# How the character table of an icosahedral cage responds to a change of symmetry

**Question.** Model the $\mathrm{B_{12}H_{12}^{2-}}$ cage by an assumed geometry: twelve boron atoms at the vertices of a regular icosahedron, each with a hydrogen atom at the same distance outside it on the radial line. The proper rotations form the group $I$, of order $h=60$. Let $N$ be the number of inequivalent irreducible representations (irreps) over the complex numbers, and define the column sum

$$S(g)=\sum_a|\chi_a(g)|^2,$$

where $\chi_a(g)$ is the character of operation $g$ in irrep $a$. Predict the sign and size of the changes in $N$ and $S$, then calculate them, when

1. two opposite hydrogens are replaced by identical substituents;
2. a single hydrogen is replaced;
3. the inversion is admitted as an operation;
4. the states are those of one electron with spin 1/2.

Each change starts from the unsubstituted cage with group $I$. Substituents are points on the radial lines, and the other atoms stay in place. In changes 1, 2 and 4 the operations considered are proper rotations.

## The rule behind the predictions

**Student:** I cannot predict a sum over characters before I have the characters. What I know is row orthogonality,

$$\sum_k\frac{h_k}{h}\,\chi_a(k)\,\chi_b(k)^*=\delta_{ab},\tag{1}$$

where class $k$ has $h_k$ elements. With $r$ classes, the rows are independent vectors of length $r$, so $N\le r$. Why should there not be fewer irreps than classes?

**Lecturer:** Take any finite group. We need Schur's lemma, and Maschke's theorem that each of its finite-dimensional complex representations is a direct sum of irreps. A class function is a function that is constant on each class. If $N<r$, some nonzero class function $f$ is orthogonal to every character. With the matrices $D_a(g)$ of irrep $a$, form

$$M_a=\sum_g f(g)^*D_a(g).$$

Conjugation by any $D_a(x)$ permutes the terms within each class. So $M_a$ commutes with the whole irrep and, by Schur's lemma, is a multiple of the unit matrix. Its trace $\sum_g f(g)^*\chi_a(g)$ is zero by assumption, hence $M_a=0$.

**Student:** A sum of matrices can vanish without its coefficients vanishing.

**Lecturer:** Then use the regular representation, which has one basis vector $|x\rangle$ per group element, with $D(g)|x\rangle=|gx\rangle$. It is a direct sum of irreps, so the same sum vanishes there too. Applied to the vector of the identity $E$, it gives $\sum_g f(g)^*|g\rangle=0$, which forces $f=0$, a contradiction. The characters therefore span the class functions, and the table is square:

$$N=r.\tag{2}$$

Now put $U_{ak}=\sqrt{h_k/h}\,\chi_a(k)$. Equation (1) says $UU^\dagger=1$. Because $U$ is square, it is unitary, and $U^\dagger U=1$ as well. This is column orthogonality:

$$\sum_a\chi_a(k)^*\chi_a(l)=\frac{h}{h_k}\,\delta_{kl}.\tag{3}$$

The centraliser $Z(g)$ is the subgroup of elements that commute with $g$. The distinct conjugates $xgx^{-1}$ correspond one to one to the cosets $xZ(g)$, so $h_k=h/|Z(g)|$ and

$$S(g)=|Z(g)|.\tag{4}$$

To predict $N$, count classes. To predict $S(g)$, count the operations that commute with $g$.

## The unchanged cage

**Student:** Both counts seem to need the whole multiplication table.

**Lecturer:** Geometry supplies them. Conjugating a rotation by $x$ keeps its angle and carries its directed axis along with $x$. The group $I$ takes any vertex into any other, and likewise any face and any edge. Its classes are therefore $E$, the 12 turns $C_5$ by $2\pi/5$ about vertex directions, the 12 turns $C_5^2$ by $4\pi/5$, the 20 turns $C_3$ by $2\pi/3$ about face directions, and the 15 half-turns $C_2$ about axes through opposite edge midpoints. So $N=5$.

A fivefold or threefold turn commutes with the rotations that keep its directed axis, of which there are 5 or 3. A half-turn also survives reversal of its axis. It commutes with $E$, with itself and with the two half-turns perpendicular to it. The predicted sums are $60,5,5,3,4$.

**Student:** Checking that against a table is circular if the table was completed by using (3).

**Lecturer:** Then build it another way. Angular momentum $j$ has, for a turn by $\theta$, the character

$$X_j(\theta)=\frac{\sin[(2j+1)\theta/2]}{\sin(\theta/2)},\qquad X_j(0)=2j+1.$$

Twelve radial orbitals, one per boron, have a character $P$ that counts fixed vertices: $P=(12,2,2,0,0)$. By (1), an integer combination of characters that has norm 1 and is positive at $E$ is an irreducible character. Also by (1), the regular representation contains each irrep as often as its dimension, so a list is complete when the squared dimensions add up to $h$. These five combinations pass both tests, with $\tau=(1+\sqrt5)/2$:

| Irrep | Source | $E$ | $12C_5$ | $12C_5^2$ | $20C_3$ | $15C_2$ |
|---|---|---|---|---|---|---|
| $A$ | $X_0$ | 1 | 1 | 1 | 1 | 1 |
| $T_1$ | $X_1$ | 3 | $\tau$ | $1-\tau$ | 0 | $-1$ |
| $T_2$ | $P-X_0-X_1-X_2$ | 3 | $1-\tau$ | $\tau$ | 0 | $-1$ |
| $G$ | $X_3-\chi_{T_2}$ | 4 | $-1$ | $-1$ | 1 | 0 |
| $H$ | $X_2$ | 5 | 0 | 0 | $-1$ | 1 |
| $S$ | | 60 | 5 | 5 | 3 | 4 |

Here $\tau^2+(1-\tau)^2=3$ and $\tau(1-\tau)=-1$. The product of the two fivefold columns is thus $1-1-1+1=0$, as (3) demands.

## Change 1: two opposite substituents

**Student:** Ten rotations survive, a sixth of the group. Since $S=h/h_k$, every column sum should fall sixfold.

**Lecturer:** The class sizes change too. In a subgroup $K$ the centraliser is $Z(g)\cap K$. So $S$ cannot rise, and it falls by the number of commuting partners lost.

The surviving group $D_5$ has five rotations about the substituted axis, counting $E$, and five half-turns perpendicular to that axis. A fivefold turn keeps all five partners, so $\Delta S(C_5)=0$. The surviving twofold axes are spaced by $\pi/5$, so no two are perpendicular. Each half-turn loses two partners, and $\Delta S(C_2)=-2$. Your factor of six holds at $E$.

The half-turns make each fivefold turn conjugate to its inverse, and the fivefold turns carry the twofold axes into one another. The classes are $E$, $2C_5$, $2C_5^2$ and $5C_2$, so $\Delta N=-1$.

**Student:** The fivefold column loses a row and gets new entries. How does its sum stay put?

**Lecturer:** Calculate it. One irrep is 1 everywhere. A second is $-1$ on the half-turns and 1 elsewhere. The pairs $e^{\pm im\varphi}$, with $\varphi$ the azimuth about the axis and $m=1,2$, give two more. Their characters are $2\cos m\theta$ on turns about the axis and 0 on half-turns. Hence

$$S(C_5)=2+4\cos^2\frac{2\pi}{5}+4\cos^2\frac{4\pi}{5}=5,$$

while $S(C_2)=1+1=2$ and $S(E)=1+1+4+4=10$.

## Change 2: one substituent

**Student:** Now the half-turns go as well. With five operations left, $N$ must fall below 4.

**Lecturer:** You have removed the operations that made a turn conjugate to its inverse, so classes split. The remaining cyclic group $\mathcal C_5$ is abelian, and each element is its own class. Thus $N=5$, one more than for $D_5$ and the same as for $I$. Every centraliser is the whole group, so $S=5$ in every column. That is no change for the fivefold turns and a fall of 55 at $E$.

For the calculation, the characters are $\chi_m(C_5^n)=\omega^{mn}$, with $\omega=e^{2\pi i/5}$ and $m,n=0,\dots,4$.

**Student:** Then the $C_5$ column times itself is $\sum_m\omega^{2m}=0$, and your rule says 5.

**Lecturer:** You dropped the complex conjugate in (3). Since $\chi(g)=\chi(g^{-1})^*$, your sum is the product of the columns of $C_5^{-1}$ and $C_5$. Those are now different classes, so it has to vanish. With the conjugate, the geometric series gives

$$\sum_{m=0}^{4}\omega^{m(n'-n)}=5\,\delta_{nn'}.$$

## Change 3: the inversion

**Student:** The inversion $\Pi$ maps the cage onto itself but adds no rotation. Why should the column of a rotation respond?

**Lecturer:** Because $\Pi$ commutes with every rotation. The group becomes $I_h=I\times\{E,\Pi\}$. If $x$ commutes with $g$, so does $\Pi x$, and each centraliser doubles. Each class $k$ gains a separate partner $\Pi k$ of the same size. I predict $\Delta N=+5$ and a doubling of every $S$.

To calculate, extend each irrep of $I$ to an even and an odd one, with $\chi(\Pi g)=\pm\chi(g)$. If $W$ is the square table of $I$, the new table $W_h$ obeys

$$W_h=\begin{pmatrix}W&W\\W&-W\end{pmatrix},\qquad W_h^\dagger W_h=\begin{pmatrix}2W^\dagger W&0\\0&2W^\dagger W\end{pmatrix}.$$

There are ten rows, and the sums for both $g$ and $\Pi g$ are 120, 10, 10, 6 and 8.

## Change 4: spin 1/2

**Student:** Spin doubles the group too. So there are ten irreps again, and every $S$ doubles.

**Lecturer:** Count the commuting partners first. A turn $g$ by $\theta$ about the unit vector $\mathbf n$ corresponds to two spin matrices $\pm u$, where

$$u=\cos\frac\theta2-i\sin\frac\theta2\;\mathbf n\cdot\boldsymbol\sigma,\qquad 0\le\theta\le\pi,$$

and $\boldsymbol\sigma$ holds the Pauli matrices. These 120 matrices form the double group $2I$. In it, $S(g)$ means the sum for $u$.

A matrix $v$ of $2I$ that commutes with $u$ belongs to a rotation that commutes with $g$. Conversely, any such rotation gives $vuv^{-1}=\pm u$. Conjugation preserves the trace $2\cos(\theta/2)$, so for $\theta\ne\pi$ the sign is plus, and $u$ and $-u$ lie in different classes. For these four classes of $I$ you are right: each splits in two, and $S$ doubles.

For a half-turn, $u=-i\,\mathbf n\cdot\boldsymbol\sigma$ is traceless. Pauli matrices along perpendicular axes anticommute, so the two perpendicular half-turns send $u$ to $-u$. The centraliser is $\{\pm1,\pm u\}$, still of order 4, and all 30 half-turn matrices form one class. I predict nine classes, so $\Delta N=+4$, and $\Delta S(C_2)=0$.

**Student:** Four new rows cannot leave a sum of squares unchanged.

**Lecturer:** They can if each new entry is zero. By Schur's lemma the element $-1$ acts in an irrep as plus or minus the unit matrix. The irreps with plus are the five of $I$, which already supply $S(C_2)=4$. The four with minus, the spinor irreps, must have $\chi(C_2)=0$.

That fixes their dimensions as well. For a half-turn $u^2=-1$, so its eigenvalues in a spinor irrep are $\pm i$. Zero trace requires equally many of each, so the dimension is even. The squared dimensions add up to $\Delta S(E)=60$, so the squares of the four half-dimensions add up to 15. Each half-dimension is then at most 3. With no 3 the possible totals are 4, 7, 10, 13 and 16, and two 3s give too much. One 3 leaves $6=1+1+4$. The dimensions are 2, 2, 4 and 6.

**Student:** You have not calculated a single spinor character yet.

**Lecturer:** Use $X_j$ with half-integer $j$. The following rows have norm 1 on $2I$ and are labelled by dimension. The entries refer to $u$ and change sign for $-u$.

| Irrep | Source | $E$ | $C_5$ | $C_5^2$ | $C_3$ | $C_2$ |
|---|---|---|---|---|---|---|
| $\Gamma_2$ | $X_{1/2}$ | 2 | $\tau$ | $\tau-1$ | 1 | 0 |
| $\Gamma_2'$ | $X_{7/2}-X_{5/2}$ | 2 | $1-\tau$ | $-\tau$ | 1 | 0 |
| $\Gamma_4$ | $X_{3/2}$ | 4 | 1 | $-1$ | $-1$ | 0 |
| $\Gamma_6$ | $X_{5/2}$ | 6 | $-1$ | 1 | 0 | 0 |
| $\Delta S$ | | 60 | 5 | 5 | 3 | 0 |

It follows that every level of a one-electron Hamiltonian commuting with $2I$ has even degeneracy. An orbital $H$ level has ten states with spin, more than any irrep holds. Since $X_2X_{1/2}=X_{3/2}+X_{5/2}$, symmetry allows it to split into a fourfold and a sixfold level.

The prediction $\Delta S(C_2)=0$ can be seen by plotting the sources of the four spinor rows against the rotation angle $\theta$. The points are the table entries, at $\theta/\pi=0$, $2/5$, $2/3$, $4/5$ and $1$ for $E$, $C_5$, $C_3$, $C_5^2$ and $C_2$; other angles do not occur in the cage. Each curve starts at the dimension of its irrep, and all four meet at zero for the half-turn, so the new rows add nothing to that column sum.

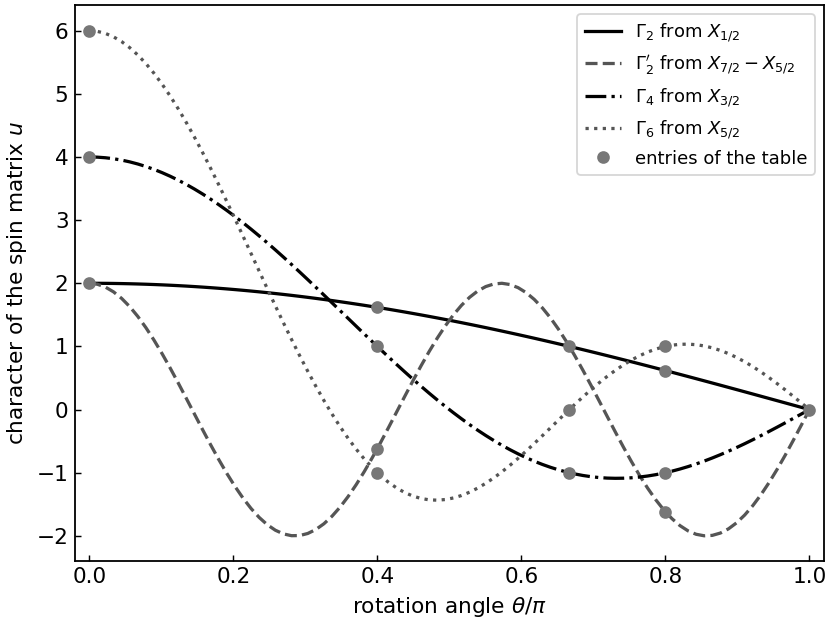

## The four responses together

| Change | Group | Order | $\Delta N$ | $\Delta S(E)$ | $\Delta S(C_5)$ | $\Delta S(C_2)$ |
|---|---|---|---|---|---|---|
| Two substituents | $D_5$ | 10 | $-1$ | $-50$ | 0 | $-2$ |
| One substituent | $\mathcal C_5$ | 5 | 0 | $-55$ | 0 | operation lost |
| Inversion | $I_h$ | 120 | $+5$ | $+60$ | $+5$ | $+4$ |
| Spin 1/2 | $2I$ | 120 | $+4$ | $+60$ | $+5$ | 0 |

**Student:** The last two groups have the same order, yet one has an irrep fewer. Do the column sums account for that?

**Lecturer:** Sum $S$ over the group. Each class contributes $h_k\cdot h/h_k=h$, so

$$N=\frac1h\sum_g S(g).$$

The number of irreps is the mean order of a centraliser. In $I_h$ the 30 elements of types $C_2$ and $\Pi C_2$ each have $S=8$, while in $2I$ the 30 half-turn matrices each have $S=4$. The other elements match in number and in $S$. The difference in $N$ is therefore

$$N(I_h)-N(2I)=\frac{30\,(8-4)}{120}=1.$$